Dear colleague,

Water can take over the contact between a grown film and its substrate when two wetted faces have a lower free energy than the dry contact they replace. This letter derives the corresponding criterion for wet transfer from surface energies and contact angles. The result is
\begin{equation}
W_{\mathrm{wet}} = W_{\mathrm{dry}} - \gamma\,(\cos\theta_f + \cos\theta_s),
\qquad
W_{\mathrm{wet}} < 0 \ \text{for debonding without external work}.
\label{eq:result}
\end{equation}
Here $W_{\mathrm{dry}}$ and $W_{\mathrm{wet}}$ are the reversible works per unit contact area that separate film and substrate in gas and under water. The surface tension of water is $\gamma$, and $\theta_f$ and $\theta_s$ are the equilibrium contact angles of water on film and substrate, measured through the water. A positive $W$ means that separation costs work.

\paragraph{Premises.}
\begin{enumerate}
\item Each interface carries a constant free energy per unit area, defined as the excess over the bulk phases at fixed temperature, pressure and chemical potentials. The contact is flat, so a unit of contact area opens into one unit of film face and one unit of substrate face.
\item The dry separation and the contact angles refer to the same gas, temperature and surface condition. No reaction or dissolution changes the faces during immersion.
\item The energies of the film's lower face do not depend on what lies above the film. A carrier layer on the upper face stays attached. The angle $\theta_f$ belongs to a face equivalent to the lower one, held flat on a rigid support.
\item Water covers the assembly and reaches the edge of the contact. It is incompressible, and gravity is left out.
\item The film stores no elastic energy far from the debonding front, either before or after separation. Any bending is confined to a zone at the front.
\item Behind that zone the gap is wide enough for its energy to be the sum of two separate interface energies.
\end{enumerate}

I write $\gamma_f$ and $\gamma_s$ for the film and substrate faces in gas, $\gamma_{fw}$ and $\gamma_{sw}$ for the same faces in water, and $\gamma_{fs}$ for the film--substrate contact.

\paragraph{Step 1: separation in gas and in water.}
Separation in gas removes a unit of film--substrate contact and creates a unit of each gas-covered face. The gas that fills the gap comes from surroundings at the same pressure and chemical potential, so the bulk phases add no term. The reversible work is therefore
\begin{equation}
W_{\mathrm{dry}} = \gamma_f + \gamma_s - \gamma_{fs}.
\label{eq:dry}
\end{equation}

Under water the same contact disappears, but the new faces are wetted. The water entering the gap comes from the bath. Since the assembly is covered and all volumes are conserved, the level and the free surface of the bath stay as they were. No water--gas area is created or lost, and
\begin{equation}
W_{\mathrm{wet}} = \gamma_{fw} + \gamma_{sw} - \gamma_{fs}.
\label{eq:wet}
\end{equation}

Subtracting (\ref{eq:dry}) from (\ref{eq:wet}) cancels the contact energy $\gamma_{fs}$. With the wetting tensions
\begin{equation}
\tau_f = \gamma_f - \gamma_{fw}, \qquad \tau_s = \gamma_s - \gamma_{sw},
\label{eq:tau}
\end{equation}
the difference becomes
\begin{equation}
W_{\mathrm{wet}} = W_{\mathrm{dry}} - \tau_f - \tau_s .
\label{eq:general}
\end{equation}
You can read this as a cycle: separate the solids in gas at the cost $W_{\mathrm{dry}}$, then wet both faces and recover $\tau_f+\tau_s$. Contact angles have not yet entered.

\paragraph{Step 2: the wetting tension from a drop.}
To express $\tau$ through a measured angle, place a water drop of fixed volume on one of the solids in gas. Without gravity its free surface is a spherical cap. Let $r$ be the radius of its circular base and $h$ its height. The sphere then has radius $(r^2+h^2)/(2h)$, and integration over the cap gives its curved area and volume:
\begin{equation}
A = \pi(r^2+h^2), \qquad V = \frac{\pi h}{6}\,(3r^2+h^2).
\label{eq:cap}
\end{equation}
The base replaces a gas-covered face by a wetted one. Relative to the bare solid, the interfacial free energy is
\begin{equation}
F = \gamma\pi(r^2+h^2) - \tau\pi r^2 .
\label{eq:dropenergy}
\end{equation}

At constant volume, $dV=0$ requires
\begin{equation}
2rh\,dr + (r^2+h^2)\,dh = 0,
\qquad
\frac{dh}{dr} = -\frac{2rh}{r^2+h^2}.
\label{eq:constraint}
\end{equation}
Differentiating (\ref{eq:dropenergy}) along this constraint gives
\begin{equation}
\frac{dF}{dr}
= 2\pi\gamma\left(r+h\frac{dh}{dr}\right)-2\pi\tau r
= 2\pi r\left(\gamma\,\frac{r^2-h^2}{r^2+h^2}-\tau\right).
\label{eq:derivative}
\end{equation}
The geometry of a cap gives $\tan(\theta/2)=h/r$. The half-angle formula for the cosine then turns the fraction into $\cos\theta$:
\begin{equation}
\frac{dF}{dr}=2\pi r\,(\gamma\cos\theta-\tau).
\label{eq:force}
\end{equation}

For $-\gamma<\tau<\gamma$ the derivative vanishes at
\begin{equation}
\tau = \gamma\cos\theta ,
\label{eq:young}
\end{equation}
which is Young's equation. This point is a minimum. By (\ref{eq:constraint}), $h$ falls as $r$ grows, so $\theta$ falls and $\cos\theta$ rises. The derivative (\ref{eq:force}) therefore passes from negative to positive.

\paragraph{Step 3: insertion.}
Equation (\ref{eq:young}) holds for each solid with its own angle:
\begin{equation}
\tau_f=\gamma\cos\theta_f, \qquad \tau_s=\gamma\cos\theta_s .
\label{eq:both}
\end{equation}
Inserting these two relations into (\ref{eq:general}) gives the first part of (\ref{eq:result}).

If water spreads completely on the substrate, the insertion needs one change. For $\tau_s\geq\gamma$, equation (\ref{eq:force}) is negative at every finite angle, so the drop flattens and the recorded angle tends to zero. Write $\tau_s=\gamma+S$ with $S\geq 0$. Then
\begin{equation}
W_{\mathrm{wet}}
= W_{\mathrm{dry}}-\gamma(\cos\theta_f+1)-S
\leq W_{\mathrm{dry}}-\gamma(\cos\theta_f+1).
\label{eq:spreading}
\end{equation}
Using $\theta_s=0$ in the formula thus gives an upper bound on $W_{\mathrm{wet}}$. A negative bound is sufficient for debonding to be favoured, while a positive bound leaves the sign undecided until $S$ is known.

\paragraph{Step 4: from an energy difference to a moving front.}
Consider a straight front across a strip of width $b$, with a debonded length $\ell$ behind it. When the front advances by $\delta$, its bent zone moves along unchanged and keeps its energy. The net effect is that an area $b\delta$ of contact has become two wetted faces. Hence
\begin{equation}
F(\ell+\delta)-F(\ell)=W_{\mathrm{wet}}\,b\,\delta .
\label{eq:front}
\end{equation}
For $W_{\mathrm{wet}}<0$ the free energy falls as the front advances, and debonding needs no external work. For $W_{\mathrm{wet}}>0$ it falls as the front retreats, and the contact tends to close. At $W_{\mathrm{wet}}=0$ neither direction is favoured.

This is the thermodynamic meaning of spontaneous separation. The energy difference sets the direction, not the speed. A barrier within the front zone can hold the front in place, because (\ref{eq:front}) compares the states before and after the step and does not describe the path between them.

The same balance gives the reversible peel force. Pull the debonded end of an inextensible film at a right angle to the substrate with force $P$. An advance $\delta$ moves the end by $\delta$ along the force, which supplies the work $P\delta$. At reversible balance,
\begin{equation}
\frac{P}{b}=W ,
\label{eq:peel}
\end{equation}
with $W=W_{\mathrm{dry}}$ in gas and $W=W_{\mathrm{wet}}$ under water. As long as both works are positive, immersion therefore lowers the balancing force per width by $\gamma(\cos\theta_f+\cos\theta_s)$. For $W_{\mathrm{wet}}<0$ equation (\ref{eq:peel}) would require $P<0$, so no pulling force gives a balance under water.

\paragraph{What the angles decide.}
A sum-to-product identity gives
\begin{equation}
\cos\theta_f+\cos\theta_s
=2\cos\frac{\theta_f+\theta_s}{2}\,
\cos\frac{\theta_f-\theta_s}{2}.
\label{eq:product}
\end{equation}
For angles between $0$ and $\pi$ the second cosine is positive. Water therefore weakens the contact when $\theta_f+\theta_s<\pi$ and strengthens it when $\theta_f+\theta_s>\pi$. One hydrophobic face does not by itself prevent weakening.

Weakening is still less than debonding. With finite angles on both solids the sum of cosines is below 2, so $W_{\mathrm{dry}}<2\gamma$ is a necessary condition for $W_{\mathrm{wet}}<0$. For a given substrate and dry adhesion, the limiting film angle follows from $W_{\mathrm{wet}}=0$:
\begin{equation}
\cos\theta_f^{*}=\frac{W_{\mathrm{dry}}}{\gamma}-\cos\theta_s ,
\label{eq:critical}
\end{equation}
provided the right side lies between $-1$ and $1$. Since the cosine falls from $0$ to $\pi$, debonding is favoured for $\theta_f<\theta_f^{*}$.

\paragraph{A check on a solvable model.}
Suppose each material $i$ has a vector $\mathbf c_i$ whose components represent different kinds of attraction. Let the work that separates materials $i$ and $j$ in gas be $\mathbf c_i\cdot\mathbf c_j$. Splitting one material creates two of its surfaces, so $\gamma_i=|\mathbf c_i|^2/2$. The interface energy is then
\begin{equation}
\gamma_{ij}=\gamma_i+\gamma_j-\mathbf c_i\cdot\mathbf c_j
=\frac{|\mathbf c_i-\mathbf c_j|^2}{2}.
\label{eq:vectorinterface}
\end{equation}
Insertion into (\ref{eq:wet}) and expansion of the squares give
\begin{equation}
W_{\mathrm{wet}}=(\mathbf c_f-\mathbf c_w)\cdot(\mathbf c_s-\mathbf c_w).
\label{eq:vectorwet}
\end{equation}
The route through (\ref{eq:general}) gives the same expression. Here $\tau_i=\mathbf c_i\cdot\mathbf c_w-|\mathbf c_w|^2$ plus $\gamma$, with $\gamma=|\mathbf c_w|^2/2$, and therefore
\begin{equation}
\mathbf c_f\cdot\mathbf c_s-\tau_f-\tau_s
=\mathbf c_f\cdot\mathbf c_s-(\mathbf c_f+\mathbf c_s)\cdot\mathbf c_w+|\mathbf c_w|^2 ,
\label{eq:vectorcheck}
\end{equation}
which factorises into (\ref{eq:vectorwet}).

The model also shows why dry adhesion must be determined separately from the angles. With a single positive component, a finite angle requires $\tau_i<\gamma$, hence $c_i<c_w$. If both angles are finite, both factors in (\ref{eq:vectorwet}) are negative and their product is positive, so water does not debond the pair. With several components the scalar product can be negative. Two contact angles alone therefore do not fix the sign of $W_{\mathrm{wet}}$.

\paragraph{Numerical illustration: MoSe$_2$ on mica.}
Take a model of an MoSe$_2$ film on mica at 300 K. I assume a water surface tension of 0.07 J\,m$^{-2}$, contact angles of 70$^\circ$ on the film and 20$^\circ$ on the substrate, and a dry work of adhesion of 0.08 J\,m$^{-2}$. The assumed dry adhesion is an independent input and does not follow from the single-component model above.

The reduction caused by water is
\begin{equation}
\gamma(\cos\theta_f+\cos\theta_s),
\label{eq:reduction}
\end{equation}
which equals 0.0897 J\,m$^{-2}$. Subtracting it from the dry value gives $W_{\mathrm{wet}}$ = -0.0097 J\,m$^{-2}$. The sign is negative, so the model favours debonding under water.

To express this per unit cell, give the film the in-plane lattice constant of bulk 2H MoSe$_2$, $a$ = 3.289 \AA\ (compiled value, arXiv:1605.07067). The hexagonal cell has the area
\begin{equation}
A_{\mathrm{cell}}=\frac{\sqrt3}{2}\,a^2 ,
\label{eq:cell}
\end{equation}
and the free energy changes by −5.68 meV for each cell that debonds. Equation (\ref{eq:critical}) puts the limiting film angle at 78.3$^\circ$. With the other assumed values held fixed, a film angle above this limit would reverse the verdict.

How large may the film angle be before water no longer favours debonding, and how does this limit depend on the substrate? The plot shows $W_{\mathrm{wet}}$ against $\theta_f$ for three substrate angles, with $\gamma$ = 0.07 J\,m$^{-2}$ and $W_{\mathrm{dry}}$ = 0.08 J\,m$^{-2}$ held fixed. The zero crossing moves from 78.3$^\circ$ at $\theta_s$ = 20$^\circ$ to 50.0$^\circ$ at $\theta_s$ = 60$^\circ$, while at $\theta_s$ = 90$^\circ$ the curve stays above zero for every film angle.

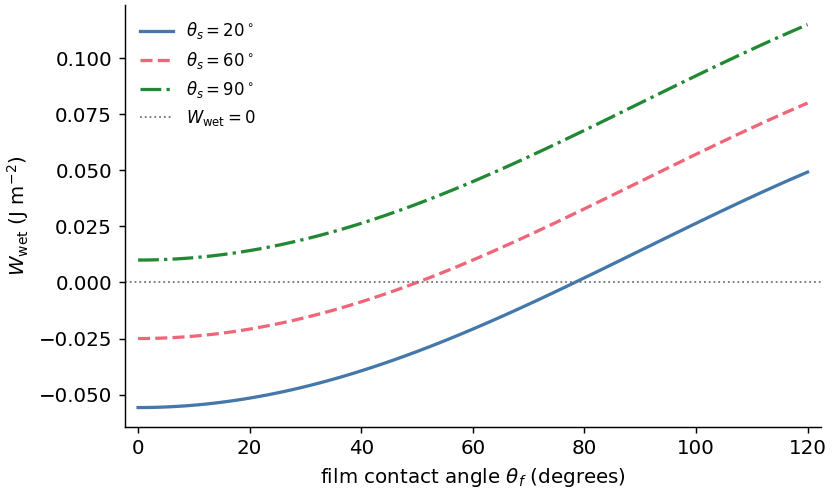

